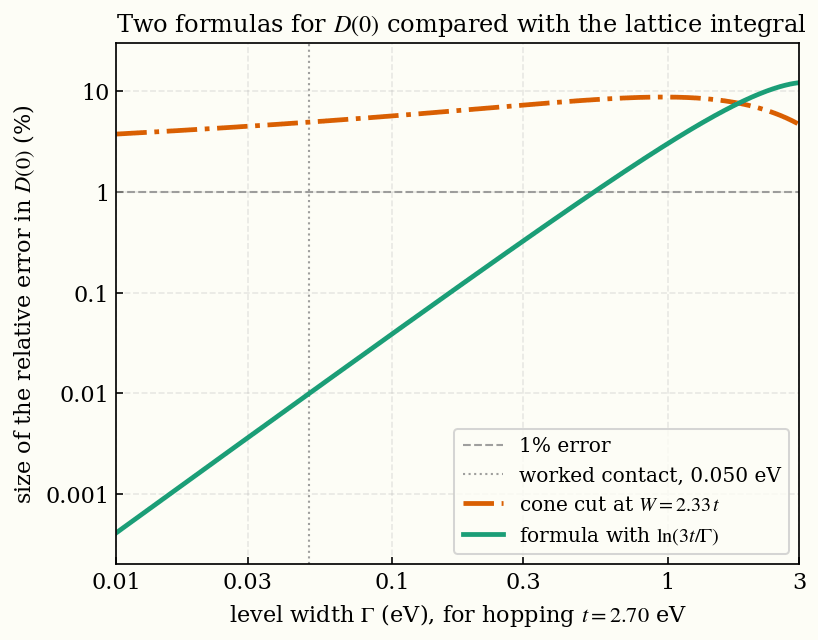

Graphene lies under a metal, and every carbon orbital has acquired the same half width $\Gamma$. We want $D(0)$, the carbon density of states at neutrality. The reference here is the nearest-neighbour lattice integral, and the teal curve tests this replacement for it:

$$D(0)\simeq\frac{4\Gamma}{\pi^2v^2}\ln\frac{3t}{\Gamma},$$

with $t$ the hopping, $v$ the cone velocity and $\hbar=1$.

Start where teal meets the dotted vertical line, and read the error there. Now climb to the dashed 1% line. That is two decades up. How far to the right did you have to go? About one decade. So the error grows roughly as $\Gamma^2$: the lattice gives no correction of first order in $\Gamma/t$.

That sets the range. For 1% accuracy, use the formula up to $\Gamma\approx0.5$ eV, or about $t/5$. If you can accept only 0.1%, the quadratic rule costs you a factor of about three in width; check it on the teal curve.

Now the orange curve. It comes from a cone cut at $W=2.33\,t$, which holds the right number of states. Follow it to the left: it hardly improves. For small $\Gamma$ its logarithm is $\ln(W/\Gamma)$, so it falls short by a fixed amount, $\ln(3/2.33)\approx0.25$. Only the growth of the full logarithm dilutes that. To bring the error down to 1%, we need $\ln(3t/\Gamma)\approx25$, which means $\Gamma\approx10^{-10}$ eV. No contact will help you there.

On the far right the curves cross, and orange becomes the better one. But look at the height of the crossing: if you need 1%, neither formula will do. Go back to the lattice integral.

One condition goes with the range. It tells you when the logarithm reproduces this model. Whether a strongly bound metal really gives every carbon atom the same constant width is a separate question, and you must settle it before using the formula near 0.5 eV.